**Nomvula:** So phonons make the electron in cubic AlN about 12% heavier, and that's all they do until it has enough energy to emit one. The optical phonon here costs 110 meV, which is off the right edge of the plot. The droop in the red curve must be the crystal's own band departing from a parabola.

**Henrik:** I read the droop as phonons too. The band has its own curve in the figure, so we can check.

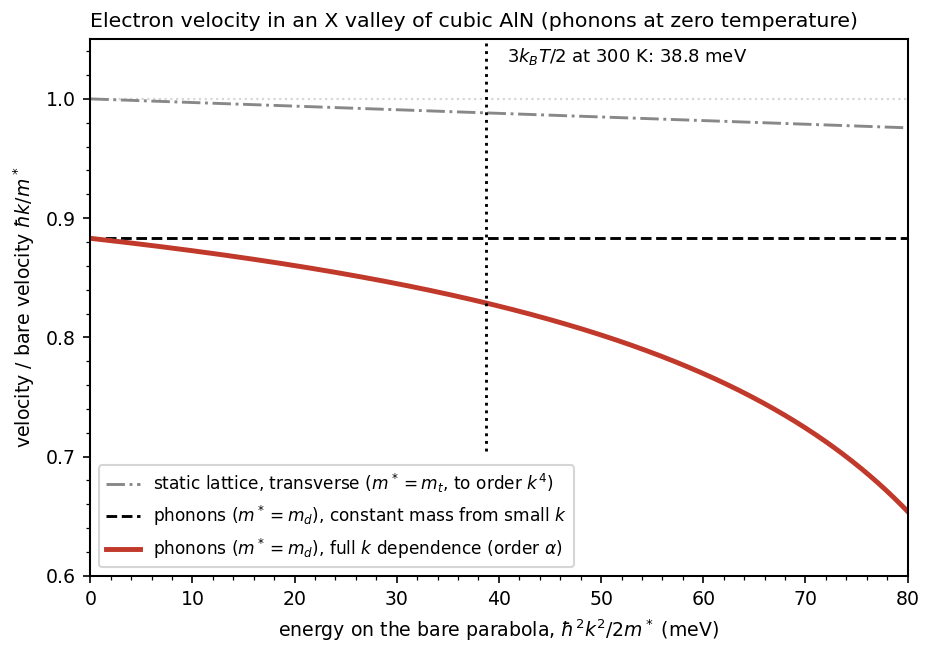

**Nomvula:** The grey one?

**Henrik:** Yes, from a density-functional band calculation with the atoms held still. Go to the vertical dotted line, the mean thermal energy at room temperature. How far has grey fallen from its starting value?

**Nomvula:** About 0.01. And red has fallen about 0.05 from its own start. But grey is for one direction only.

**Henrik:** Along the diagonal between two transverse axes the band bends about twice as much. That's still less than half of what you need. And the red curve was calculated from a perfect parabola plus phonons, so there's no band bending in it at all.

**Nomvula:** Then how can a phonon the electron can't afford change its speed more and more?

**Henrik:** It borrows the energy. The electron emits a phonon virtually and takes it back, and that lowers its energy. An electron at rest must borrow at least the full 110 meV. One with 40 meV can put in its own kinetic energy, so the smallest loan is 70. Cheaper loans mean a stronger lowering, so the energy climbs less steeply with $k$. That slope is the velocity.

**Nomvula:** So red should steepen as the loan shrinks, and it does: it drops about 0.02 over the first 20 meV and about 0.12 over the last 20. The dashed line is then just the slow-electron limit.

**Henrik:** Now find where red lies as far below dashed as dashed lies below 1. There the phonons' slowing effect has doubled.

**Nomvula:** That's only a little over halfway to the phonon energy! I'd have used the constant mass all the way up to 110.

**Henrik:** Many people would. "Below the emission threshold" isn't the same as "constant mass".

**Nomvula:** Would you trust the red value at the right edge?

**Henrik:** Not as a number. The calculation keeps only the first order in a coupling of about 0.7, and at 110 meV its correction diverges. It also treats the valley as isotropic and the phonons as being at zero temperature; the dotted line only marks an energy scale. I'd trust the early downward bend more than its exact size.

**Nomvula:** And I can't carry the numbers over to ordinary AlN?

**Henrik:** No, the stable form is wurtzite, with its lowest valley at Γ. But the question carries over to any polar crystal: how does the electron's energy compare with the phonon's, even when it's the smaller of the two?